## Fugacity coefficient and residual functions from the virial series

### Premises and conventions

The system is a one-component classical gas of fixed molecular species, with amount $n$, volume $V$ and temperature $T$. Its molar density is $\rho=n/V$, its compressibility factor is $Z=p/(\rho RT)$, and $G$, $H$, $S$ and $C_p$ denote molar quantities. Four premises are used.

1. The pressure has the virial series
$$p=RT\left(\rho+B\rho^2+C\rho^3+\dots\right),\tag{1}$$
in which $B$ and $C$ depend on $T$ alone. The series converges from zero density up to $\rho$, and it may be integrated over $\rho$ and differentiated with respect to $T$ term by term.
2. The reference is the ideal gas of the same molecules, with $p=\rho RT$. At fixed $T$ and $n$, the difference $A-A^{\rm ig}$ of the Helmholtz energies at equal volume vanishes as $V\to\infty$.
3. The fugacity coefficient $\varphi$ is defined at equal temperature and pressure by
$$\mu(T,p)=\mu^{\rm ig}(T,p)+RT\ln\varphi .\tag{2}$$
The fugacity is $f=\varphi p$.
4. A residual function is the difference $X_{\rm res}(T,p)=X(T,p)-X^{\rm ig}(T,p)$, also taken at equal temperature and pressure.

### Helmholtz energy at equal density

Since $(\partial A/\partial V)_{T,n}=-p$ and $A-A^{\rm ig}$ vanishes as $V\to\infty$,
$$A-A^{\rm ig}=-\int_\infty^V\left(p-\frac{nRT}{V'}\right)dV'.$$
The substitution $V'=n/\rho'$, $dV'=-n\,d\rho'/\rho'^2$ turns this into an integral over density:
$$A-A^{\rm ig}=n\int_0^\rho\frac{p(\rho')-\rho'RT}{\rho'^2}\,d\rho'
=nRT\left(B\rho+\tfrac12C\rho^2+\dots\right).\tag{3}$$
The ideal term cancels the part of the integrand that diverges at zero density.

### Chemical potential and change of reference

The chemical potential is $\mu=(\partial A/\partial n)_{T,V}$. With $\rho=n/V$, the two terms of (3) are $RTBn^2/V$ and $\tfrac12RTCn^3/V^2$. Their derivatives give
$$\mu-\mu^{\rm ig}(T,\rho)=RT\left(2B\rho+\tfrac32C\rho^2+\dots\right).\tag{4}$$

Here the ideal gas has the density $\rho$ of the real gas, hence the pressure $\rho RT$. Definition (2) requires an ideal gas at pressure $p$. Since $(\partial\mu^{\rm ig}/\partial p)_T=RT/p$,
$$\mu^{\rm ig}(T,p)-\mu^{\rm ig}(T,\rho)=RT\ln\frac{p}{\rho RT}=RT\ln Z.$$
Subtracting this from (4) and dividing by $RT$ yields
$$\boxed{\ln\varphi=2B\rho+\tfrac32C\rho^2+\dots-\ln Z}\tag{5}$$

### Series in the pressure

Let $P=p/RT$, so that (1) reads $P=\rho+B\rho^2+C\rho^3+\dots$. Insert the trial series $\rho=P+a_2P^2+a_3P^3+\dots$. The coefficients of $P^2$ and $P^3$ must vanish:
$$a_2+B=0,\qquad a_3+2Ba_2+C=0.$$
Hence $a_2=-B$, $a_3=2B^2-C$, and
$$\rho=P-BP^2+(2B^2-C)P^3+\dots\tag{6}$$

The expansion $\ln(1+x)=x-x^2/2+\dots$ with $x=B\rho+C\rho^2+\dots$ gives
$$\ln Z=B\rho+\left(C-\tfrac12B^2\right)\rho^2+\dots$$
Equation (5) therefore becomes
$$\ln\varphi=B\rho+\tfrac12(C+B^2)\rho^2+\dots$$
By (6), $B\rho=BP-B^2P^2+\dots$ and $\rho^2=P^2+\dots$. Collecting powers of $P$,
$$\boxed{\ln\varphi=\frac{Bp}{RT}+\frac{C-B^2}{2}\left(\frac{p}{RT}\right)^2+O(p^3)}\tag{7}$$

A second route confirms the coefficients. Differentiating (2) with $(\partial\mu/\partial p)_T=1/\rho$ gives $(\partial\ln\varphi/\partial p)_T=(Z-1)/p$. From (6), $Z=P/\rho=1+BP+(C-B^2)P^2+\dots$. Integration from zero pressure, where $\ln\varphi=0$, reproduces (7).

### Residual functions to first order in pressure

For one component $\mu=G$, so (2) and (7) give
$$G_{\rm res}=RT\ln\varphi=Bp+O(p^2).$$
The real and the ideal gas both obey $S=-(\partial G/\partial T)_p$. Their difference, taken at the same $T$ and $p$, obeys it too. With $H=G+TS$ and $C_p=(\partial H/\partial T)_p$,
$$\boxed{\begin{aligned}
S_{\rm res}&=-p\,\frac{dB}{dT}+O(p^2),\\
H_{\rm res}&=p\left(B-T\frac{dB}{dT}\right)+O(p^2),\\
C_{p,\rm res}&=-pT\,\frac{d^2B}{dT^2}+O(p^2).
\end{aligned}}\tag{8}$$
In the last line, the derivative of $B-T\,dB/dT$ is $dB/dT-dB/dT-T\,d^2B/dT^2$, and the first derivatives cancel.

The reference state matters for the entropy. At equal density, (3) gives
$$S-S^{\rm ig}(T,\rho)=-R\rho\left(B+T\frac{dB}{dT}\right)+O(\rho^2).$$
Passing to an ideal gas at pressure $p$ adds $S^{\rm ig}(T,\rho)-S^{\rm ig}(T,p)=R\ln Z=RB\rho+O(\rho^2)$. The sum is $-R\rho T\,dB/dT$, which equals $-p\,dB/dT$ to first order, in agreement with (8).

### Numerical illustration: a model process gas at 280 K

Consider a model process gas in a delivery line at 280 K and 2 × 10⁵ Pa. It is taken to obey the van der Waals equation
$$p=\frac{\rho RT}{1-b\rho}-a\rho^2,\tag{9}$$
with assumed parameters $a$ = 0.9 Pa m⁶ mol⁻² and $b$ = 90 cm³ mol⁻¹. All values below belong to this model.

Expanding $1/(1-b\rho)$ in (9) and comparing with (1) gives
$$B=b-\frac{a}{RT},\qquad C=b^2,\qquad \frac{dB}{dT}=\frac{a}{RT^2},\qquad \frac{d^2B}{dT^2}=-\frac{2a}{RT^3}.$$
Equations (8) then become
$$H_{\rm res}\simeq p\left(b-\frac{2a}{RT}\right),\qquad S_{\rm res}\simeq-\frac{pa}{RT^2},\qquad C_{p,\rm res}\simeq\frac{2pa}{RT^2}.$$

The model also permits a calculation without truncation. Inserting (9) into the integral in (3) gives
$$A-A^{\rm ig}=n\left[-RT\ln(1-b\rho)-a\rho\right].$$
Differentiation with respect to $n$ at fixed $V$, followed by the change of reference, gives
$$\ln\varphi=-\ln(1-b\rho)+\frac{b\rho}{1-b\rho}-\frac{2a\rho}{RT}-\ln Z.\tag{10}$$
The energy $U=A-T(\partial A/\partial T)_{V,n}$ differs from its ideal value by $-a\rho$ per mole. Adding the difference $p/\rho-RT$ of the $pV$ terms and using (9),
$$H_{\rm res}=\frac p\rho-RT-a\rho=\frac{RTb\rho}{1-b\rho}-2a\rho.\tag{11}$$
The entropy follows from $S_{\rm res}=(H_{\rm res}-RT\ln\varphi)/T$. Differentiating (11) at fixed $p$, with $(\partial\rho/\partial T)_p=-(\partial p/\partial T)_\rho/(\partial p/\partial\rho)_T$ from (9), gives
$$C_{p,\rm res}=\frac{2a\rho R}{RT/(1-b\rho)^2-2a\rho}.\tag{12}$$

To find the density, set $w=b\rho$ and $\alpha=a/(bRT)$. Equation (9) becomes
$$\frac{pb}{RT}=\frac{w}{1-w}-\alpha w^2 .$$
For $0\le w\le\tfrac19$ the slope of the right side is at least $1-\tfrac29\alpha$. Here $\alpha$ = 4.30, so this bound is positive and the interval holds one root, which is joined continuously to the ideal limit $w=0$. The root gives $\rho$ = 88.2 mol m⁻³.

The second virial coefficient is $B$ = −297 cm³ mol⁻¹. The first term of (7) gives $\ln\varphi$ = −0.02548, both terms give −0.02577, and (10) gives −0.02578. The second term thus brings the series closer to the full model value. From (10), $\varphi$ = 0.9745 and the fugacity is 1.949 × 10⁵ Pa.

| Residual function | First order, (8) | Full model |
|---|---|---|
| $H_{\rm res}$ / (J mol⁻¹) | −137 | −140 |
| $S_{\rm res}$ / (J mol⁻¹ K⁻¹) | −0.276 | −0.286 |
| $C_{p,\rm res}$ / (J mol⁻¹ K⁻¹) | 0.552 | 0.598 |

The differences between the two columns are the terms of order $p^2$ and higher that (8) omits. At this temperature and pressure the model gas has a lower enthalpy and entropy than its ideal reference, and a larger heat capacity.

The first-order results fall further short of the full model in magnitude as the pressure rises, least for $\ln\varphi$ and most for the residual heat capacity. The curves give the ratio of each full-model value to its first-order value against pressure, at 280 K and with $a$ and $b$ unchanged. The vertical line marks the pressure of the delivery line, for which the table holds.

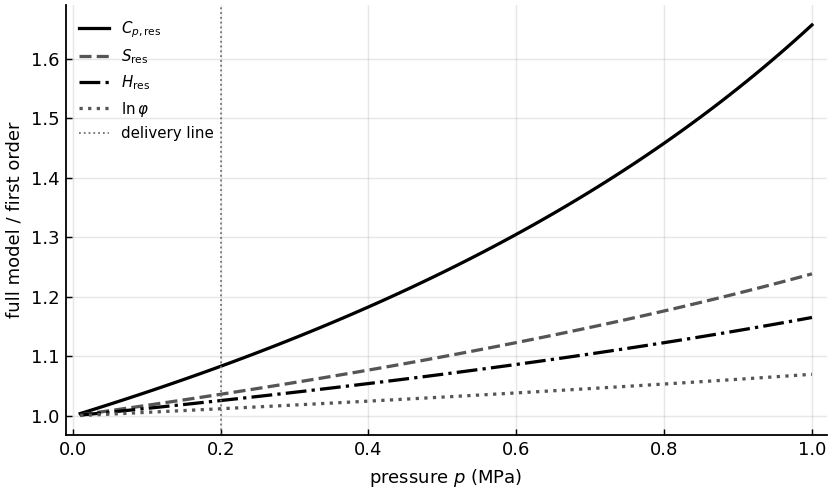

